\section*{Premises}

I study the error of Mitchell's multiplier in a single-precision graphics datapath. The number format has one sign bit, $w=8$ exponent bits with bias $\beta=127$, and $p=23$ fraction bits, so that the last place of a fraction is $u=2^{-p}$. I take all operands, intermediate values and results to be nonzero normal numbers, with neither overflow nor underflow. The sign of a product is the exclusive-or of the operand signs. I therefore work with magnitudes, and ``too small'' means too small in magnitude.

I write the operands as $A=2^a(1+x)$ and $B=2^b(1+y)$, with integers $a,b$ and fractions $0\le x,y<1$. The method replaces $\log_2(1+x)$ by $x$ in the logarithm and $2^f$ by $1+f$ in the antilogarithm. With $\{z\}=z-\lfloor z\rfloor$, the approximate logarithm $L$, antilogarithm $G$ and product $M$ are
\begin{equation}
L(A)=a+x,\qquad G(z)=2^{\lfloor z\rfloor}(1+\{z\}),\qquad M=G\bigl(L(A)+L(B)\bigr).
\label{eq:def}
\end{equation}
The functions $L$ and $G$ are continuous, increasing and inverse to each other. The exponent and fraction fields of $A$, read together as one unsigned integer, have the value $I(A)=2^p[L(A)+\beta]$. The multiplication is therefore an integer addition with a constant removed:
\begin{equation}
I(M)=I(A)+I(B)-2^p\beta .
\label{eq:int}
\end{equation}
No rounding occurs in \eqref{eq:int}, so the relative error $\varepsilon=1-M/(AB)$ comes from the two replacements alone.

I compare $\varepsilon$ with two tolerances. Rounding a significand in $[1,2)$ to the nearest multiple of $u$ gives a relative error of at most $u/2$, which is my arithmetic tolerance. For the display I take an $m$-bit colour channel with $m=8$ and full scale 1. A result no larger than 1 is within half a channel step if its relative error is at most $\tau=1/[2(2^m-1)]$, which is 0.196\,\%.

\section*{Dimensional analysis}

Let $A$ and $B$ be the numerical values of two quantities in chosen units. From \eqref{eq:def}, $L(2\cdot A)=L(A)+1$ and $G(z+1)=2G(z)$, so doubling an operand doubles both $M$ and $AB$:
\begin{equation}
\varepsilon(2\cdot A,B)=\varepsilon(A,2\cdot B)=\varepsilon(A,B).
\end{equation}
The error is periodic in $\log_2A$ and $\log_2B$ with period one. The size of the operands thus has no small or large regime, and the exponents drop out. A change of units by a factor other than a power of two can change the error: the multiplier returns 1 for $1\times1$, but 8 for $3\times3$.

The parameters left to vary are pure numbers: the fractions $x$ and $y$, the number $t$ of fraction bits retained, the number $n$ of factors in a product, and the number $k$ of correction stages. Dimensions enter with the cost. If I describe a circuit by a switched capacitance $C$ per adder cell and a supply voltage $V$, the energy that can be formed from them is $CV^2$. The energy per product is then $CV^2$ times a function of the word lengths, and a ratio of two such energies is independent of $C$ and $V$.

\section*{The worst case}

Put $s=x+y$. For $s<1$ the fraction sum gives no carry and $M=2^{a+b}(1+s)$. For $s\ge1$ it carries into the exponent and $M=2^{a+b+1}s$. Subtracting these from $AB=2^{a+b}(1+x)(1+y)$, I find
\begin{equation}
\varepsilon(x,y)=
\begin{cases}
\dfrac{xy}{(1+x)(1+y)}, & s<1,\\
\dfrac{(1-x)(1-y)}{(1+x)(1+y)}, & s\ge1 .
\end{cases}
\label{eq:err}
\end{equation}
The branches agree on $s=1$, and neither is negative. The product is exact if $x=0$ or $y=0$, and too small in every other case.

To find the maximum I set $x=s/2+v$ and $y=s/2-v$. At fixed $s$ the value of $M$ is fixed, while
\begin{equation}
(1+x)(1+y)=(1+s/2)^2-v^2
\label{eq:sv}
\end{equation}
is largest at $v=0$. There the error is $[s/(2+s)]^2$ for $s\le1$, which rises with $s$, and $[(2-s)/(2+s)]^2$ for $s\ge1$, which falls. Hence
\begin{equation}
0\le\varepsilon\le\frac19,\qquad \varepsilon=\frac19\iff x=y=\frac12 .
\label{eq:ninth}
\end{equation}
The fraction $1/2$ is representable for every $p\ge1$, so the bound is attained whatever the word length. It amounts to 11.1\,\%, or $\log_2(9)=3.17$ correct bits, against the 24 bits that correspond to $u/2$.

Each numerator in \eqref{eq:err} is at most $1/4$ on its own branch. For two colour values below 1 I have $a,b\le-1$, so $AB-M\le1/16$. Equality holds at $A=B=3/4$, where the deficit is 15.9 channel steps.

\section*{Small and large fractions}

Near the corners $(0,0)$ and $(1,1)$ of the unit square, with $\bar x=1-x$ and $\bar y=1-y$, expansion of the denominators in \eqref{eq:err} gives
\begin{equation}
\varepsilon=xy\,(1-x-y+\dots),\qquad
\varepsilon=\frac{\bar x\bar y}{4}\Bigl(1+\frac{\bar x+\bar y}{2}+\dots\Bigr).
\end{equation}
The error is of second order when both operands lie close to powers of two from the same side.

If I control one operand alone, the error is of first order. At fixed $x$ the first branch of \eqref{eq:err} rises with $y$ and the second falls, so the worst partner lies on the carry line $y=1-x$. This line is the crossover between the two corner regimes, and on it
\begin{equation}
\varepsilon_{\max}(x)=\frac{x(1-x)}{2+x(1-x)}=\frac x2-\frac{3x^2}{4}+O(x^3).
\label{eq:ridge}
\end{equation}
This function is symmetric under $x\to1-x$ and increases up to $x=1/2$. Solving $\varepsilon_{\max}=\tau$, I find that the display tolerance is met for every partner when $x$ or $1-x$ is at most
\begin{equation}
x_\tau=\frac12\left(1-\sqrt{1-\frac{8\tau}{1-\tau}}\right)=2\tau+6\tau^2+O(\tau^3).
\end{equation}
Here $x_\tau=0.00394$, and the two intervals cover 0.789\,\% of the range of fractions. For the arithmetic tolerance, \eqref{eq:ridge} gives $\varepsilon_{\max}(u)<u/2<\varepsilon_{\max}(2u)$. The fractions that meet it for every partner are therefore just $0$, $u$ and $1-u$.

\section*{The peak and the mean}

I next expand about the maximum, with $\sigma=s-1$. Using \eqref{eq:sv} on each branch,
\begin{equation}
\frac19-\varepsilon=\frac{32}{81}v^2+
\begin{cases}
\frac{4}{27}|\sigma|, & \sigma<0,\\
\frac{8}{27}\sigma, & \sigma\ge0,
\end{cases}
\label{eq:peak}
\end{equation}
up to terms of order $\sigma^2$, $\sigma v^2$ and $v^4$. The peak is a parabola along the carry line and a kink across it, twice as steep on the side with the carry.

For statistics I assume a model in which the fractions are independent, continuous and uniform on $[0,1)$. Since $dx\,dy=d\sigma\,dv$, the probability that $\varepsilon$ lies within a small distance $\eta$ of its maximum is an area in the $(\sigma,v)$ plane. By \eqref{eq:peak} this region has the width $(81/8)(\eta-32v^2/81)$ in $\sigma$, for $|v|<9\sqrt{\eta/32}$. Integrating over $v$,
\begin{equation}
\Pr\Bigl(\varepsilon>\frac19-\eta\Bigr)=\frac{3^5\sqrt{2}}{16}\,\eta^{3/2}\,[1+O(\eta)].
\end{equation}
For errors above $1/10$ the leading term gives 2.52\,\%. Numerical integration of the area between the two contours $\varepsilon=1/10$ of \eqref{eq:err} gives 2.51\,\%.

For the mean I integrate $M/(AB)$ over the two triangles. I use $1+s=(1+x)+(1+y)-1$ below the carry line and $2(x+y)=2(1+x)+2(1+y)-4$ above it. Let $J$ be the integral of $1/[(1+x)(1+y)]$ over the lower triangle. The lower triangle then contributes $4\ln2-2-J$ and the upper one $4-4\ln2-4[(\ln2)^2-J]$, so that
\begin{equation}
\langle\varepsilon\rangle=4(\ln2)^2-1-3J,\qquad J=\int_0^1\frac{\ln(2-x)}{1+x}\,dx .
\end{equation}
The model's mean error is 3.85\,\%. In a sum of positive products, added without rounding, the relative error is a weighted mean of the individual errors. It therefore stays between 0 and $1/9$ for any number of terms, and no term cancels the error of another.

\section*{Few and many fraction bits}

Now I cut each fraction to its leading $t$ bits before the addition, with $1\le t\le p$. The discarded part of a fraction is at most $\rho=2^{-t}-u$. Cutting lowers $L$, and $G$ is increasing, so the product remains exact or too small.

Let $S$ be the sum of the two cut fractions. At fixed $S$ the true product is largest when both discarded parts equal $\rho$ and the cut fractions are equal, which gives
\begin{equation}
\frac{M}{AB}\ge\frac{G(S)}{(1+S/2+\rho)^2}.
\end{equation}
For $1\le S<2$ the logarithmic derivative of the right side is $1/S-1/(1+S/2+\rho)$, which is positive. For $S<1$ it has the sign of $\rho-S/2$, so a stationary point there is a maximum. The minimum consequently lies at $S=1$ or at $S=0$. Both are reached with representable fractions, and the worst error is
\begin{equation}
\varepsilon_t=\max\left[1-\frac{2}{(3/2+\rho)^2},\;1-\frac{1}{(1+\rho)^2}\right].
\label{eq:trunc}
\end{equation}
The two entries are equal at $\rho=(\sqrt2-1)/2$, which corresponds to $t=2.27$.

With many bits, here $t\ge3$, the first entry applies:
\begin{equation}
\varepsilon_t=\frac19+\frac{32}{27}\rho-\frac{32}{27}\rho^2+O(\rho^3).
\end{equation}
The linear term equals the floor $1/9$ at $\rho=3/32$, or $t=3.42$. For $u\ll2^{-t}\ll1$ each further bit halves the excess over the floor, to leading order, and leaves the floor where it is.

With few bits, $t\le2$, the second entry applies. For comparison I take an array multiplier that forms the full product of the same cut operands. Each of its operands loses the largest share of its value when the cut fraction is zero, so its worst error is
\begin{equation}
\varepsilon_t^{\mathrm{arr}}=1-\frac{1}{(1+\rho)^2}=2\rho-3\rho^2+O(\rho^3).
\label{eq:arr}
\end{equation}
This is the second entry of \eqref{eq:trunc}: for $t\le2$ the two multipliers have the same worst case. The array error falls below $1/9$ at $\rho=3/(2\sqrt2)-1$, or $t=4.04$. An array with five fraction bits thus has a smaller worst error than Mitchell's multiplier with all 23.

The worst relative error of each multiplier, from \eqref{eq:trunc} and \eqref{eq:arr}, is plotted against the number $t$ of retained bits, which I treat as continuous, with $p=23$ fixed. The two curves coincide up to $t=2.27$ and then part. Mitchell's error levels off at the floor $1/9$, while the array's comes to halve with each further bit and meets the display tolerance $\tau$ at $t=10$.

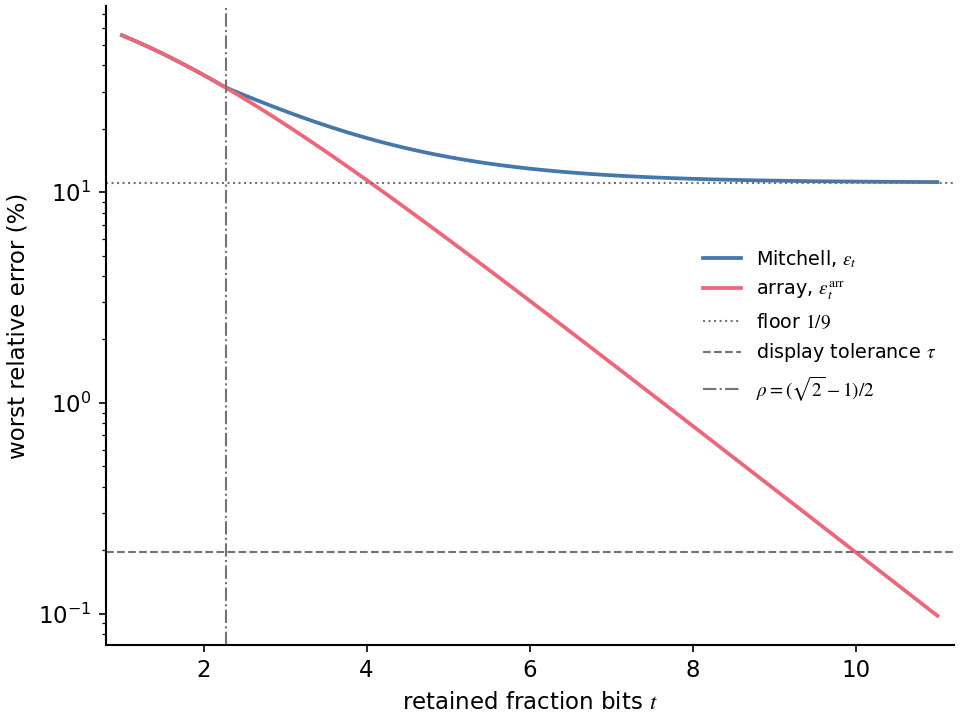

\section*{Few and many factors}

I return to uncut fractions and multiply $n\ge2$ factors $A_i$ with fractions $x_i$. Since $L$ undoes $G$, repeated multiplication gives $M_n=G(\sum_iL(A_i))$ in any order or grouping. I measure the deficit in bits, $D=\log_2(\prod_iA_i/M_n)$, and define
\begin{equation}
\delta(x)=\log_2(1+x)-x .
\end{equation}
This function is concave and vanishes at 0 and 1. Its maximum lies at $x_*=1/\ln2-1=0.443$, where it has the value $\delta_*=0.0861$ and the curvature $\delta''(x_*)=-\ln2$. Now $\log_2A_i=L(A_i)+\delta(x_i)$ and $\log_2G(z)=z+\delta(\{z\})$, so with $S=\sum_ix_i$,
\begin{equation}
D=\sum_{i=1}^n\delta(x_i)-\delta(\{S\}).
\label{eq:D}
\end{equation}

By concavity, $D$ is largest at fixed $S$ when every $x_i=S/n$. Between the integers $j$ and $j+1$, the derivative of $n\log_2(1+S/n)-\log_2G(S)$ has the sign of $S(1-1/n)-j$. This sign can change from negative to positive but not back, so there is no interior maximum. The worst case has integer $S$:
\begin{equation}
D_n=\max_{j=0,\dots,n-1}\;n\,\delta(j/n),\qquad \varepsilon_{\mathrm{worst}}=1-2^{-D_n}.
\label{eq:Dn}
\end{equation}
For $n=2$ this gives $D_2=\log_2(9/8)$ and recovers \eqref{eq:ninth}. For $n=3$ the maximum is at $j=1$, and the worst error over real fractions is $5/32$, with all three equal to $1/3$. For fractions restricted to multiples of $u$, \eqref{eq:Dn} is an upper bound.

For large $n$ the best $j$ is one of the two integers next to $nx_*$. Expanding $\delta$ about its maximum,
\begin{equation}
D_n=n\delta_*-\frac{\ln2}{2n}(j-nx_*)^2+O(n^{-2}).
\end{equation}
The leading correction is at most $(\ln2)/(8n)$ in size. The worst deficit grows by $\delta_*=0.0861$ bit per factor, whereas compounding \eqref{eq:ninth} step by step would allow 0.170 bit. 

The relative error is $D\ln2-(D\ln2)^2/2+\dots$ for small $D$ and tends to 1 for large $D$. I place the crossover at $D=1$, where the product is halved, so that $n\approx1/\delta_*=11.6$. Indeed $D_n\le n\delta_*<1$ for $n\le11$, while $D_{12}=1.03$.

In the uniform model $\{S\}$ is itself uniform, because adding an independent uniform variable modulo 1 gives a uniform variable. The mean of \eqref{eq:D} is then
\begin{equation}
\langle D\rangle=(n-1)\bar\delta,\qquad \bar\delta=\int_0^1\delta(x)\,dx=\frac32-\frac1{\ln2}=0.0573,
\end{equation}
and it reaches one bit at $n=18.5$.

With cut fractions, sums of $t$-bit numbers remain $t$-bit numbers, so each factor is cut once and loses at most $\log_2(1+\rho)$ bits. Hence $D\le n[\delta_*+\log_2(1+\rho)]$. The two terms of this bound are equal at $t=4.02$, whatever the number of factors.

\section*{A high power near one}

I model a specular highlight as the power $A^n$ of a cosine $A=1-h$, with $0<h\le1/2$. Here $a=-1$ and $x=1-2h$, so $L(A)=-2h$ and
\begin{equation}
M_n=G(-2nh),\qquad D=n\,\delta(1-2h)-\delta(\{-2nh\}).
\end{equation}
The computed highlight depends on $n$ and $h$ through the product $nh$ alone. For $nh\le1/2$ it is the straight line $M_n=1-nh$, and its relative error is $n(n-1)h^2/2+O(h^3)$ at fixed $n$. For large $nh$ the first term of $D$ grows in proportion to $n$, with
\begin{equation}
\delta(1-2h)=\Bigl(2-\frac1{\ln2}\Bigr)h-\frac{h^2}{2\ln2}+O(h^3),
\end{equation}
while the second term stays between 0 and $\delta_*$. The crossover from the quadratic to the linear deficit is at the end of the straight segment, $nh=1/2$.

At that point $M_n=1/2$, so the computed half-width is $h_M=1/(2n)$. The true half-width is $h_0=1-2^{-1/n}$, and
\begin{equation}
\frac{h_M}{h_0}=\frac1{2\ln2}+\frac1{4n}+O(n^{-2}).
\end{equation}
For $n=32$ I get $h_M=0.0156$ and $h_0=0.0214$. Their ratio is 0.729, and its limit for large $n$ is 0.721. At $h=h_0$, where the true intensity is $1/2$, the multiplier returns 0.407.

\section*{Correction stages}

By \eqref{eq:err} the missing part $AB-M$ is $2^{a+b}xy$ or $2^{a+b}\bar x\bar y$, which is again a product of two known numbers. I can apply Mitchell's method to that product, add the result to $M$, and repeat, stopping if a remainder vanishes. I take these additions to be free of rounding. Each stage multiplies the remainder by its own relative error $\varepsilon_i$, so after $k$ stages, the first included,
\begin{equation}
\varepsilon^{(k)}=\prod_{i=1}^k\varepsilon_i\le9^{-k}.
\end{equation}
For $A=B=11/8$, for instance, the first error is $(3/11)^2$ and the second is $1/9$, which leaves $(1/11)^2$. The result never exceeds the true product, and each stage gains at least 3.17 bits. Consequently 3 stages suffice for the display tolerance and 8 for the arithmetic tolerance.

\section*{Energy against accuracy}

My cost model counts one-bit adder cells and assigns no energy to other gates. Both multipliers use $w$ cells to add the exponents and $w$ to remove the bias. A single Mitchell stage needs $t$ more for the fractions. The array sums $t+1$ partial products in $t$ additions of $t+1$ bits each. Thus
\begin{equation}
N_M=t+2w,\qquad N_{\mathrm{arr}}=t(t+1)+2w,\qquad E=NCV^2,
\end{equation}
and the energy ratio is
\begin{equation}
Q=\frac{N_{\mathrm{arr}}}{N_M}=1+\frac{t^2}{t+2w}=
\begin{cases}
1+\dfrac{t^2}{2w}-\dfrac{t^3}{4w^2}+\dots, & t\ll2w,\\
t+1-2w+\dfrac{4w^2}{t}+\dots, & t\gg2w .
\end{cases}
\end{equation}
The growth changes from quadratic to linear near $t=2w=16$, where the fraction adder costs as much as the exponent logic. The array takes twice the energy of Mitchell's multiplier at $t=(1+\sqrt{1+8w})/2=4.53$. The table combines these counts with the worst errors \eqref{eq:trunc} and \eqref{eq:arr}; the array's product is taken before any rounding.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$t$ & $\varepsilon_t$ (\%) & $N_M$ & $\varepsilon_t^{\mathrm{arr}}$ (\%) & $N_{\mathrm{arr}}$\\
\hline
2 & 36.0 & 18 & 36.0 & 22\\
3 & 24.3 & 19 & 21.0 & 28\\
4 & 18.1 & 20 & 11.4 & 36\\
5 & 14.7 & 21 & 5.97 & 46\\
9 & 11.3 & 25 & 0.389 & 106\\
23 & 11.1 & 39 & 0 & 568\\
\hline
\end{tabular}
\end{center}

With an assumed switched capacitance of 1~fF per cell and operation and an assumed supply of 0.8~V, the model gives 25.0~fJ for Mitchell's multiplier at full width and 364~fJ for the array, a ratio of 14.6. At matched worst error the ratio is smaller. The nine-bit Mitchell multiplier has a slightly lower worst error than the four-bit array, and the array uses 1.44 times its energy.

By \eqref{eq:ninth}, no word length lets a single Mitchell stage meet a tolerance below $1/9$ for all operands. By \eqref{eq:arr}, the array meets the tolerance $\tau$ when
\begin{equation}
\rho\le(1-\tau)^{-1/2}-1=\frac\tau2+\frac{3\tau^2}{8}+O(\tau^3).
\end{equation}
For $u\ll\tau\ll1$ it therefore needs $t\approx\log_2(2/\tau)$ bits, and its cell count grows as the square of that logarithm. For the display tolerance the smallest sufficient width is $t=10$, which in this model takes 126 cells and 80.6~fJ per product.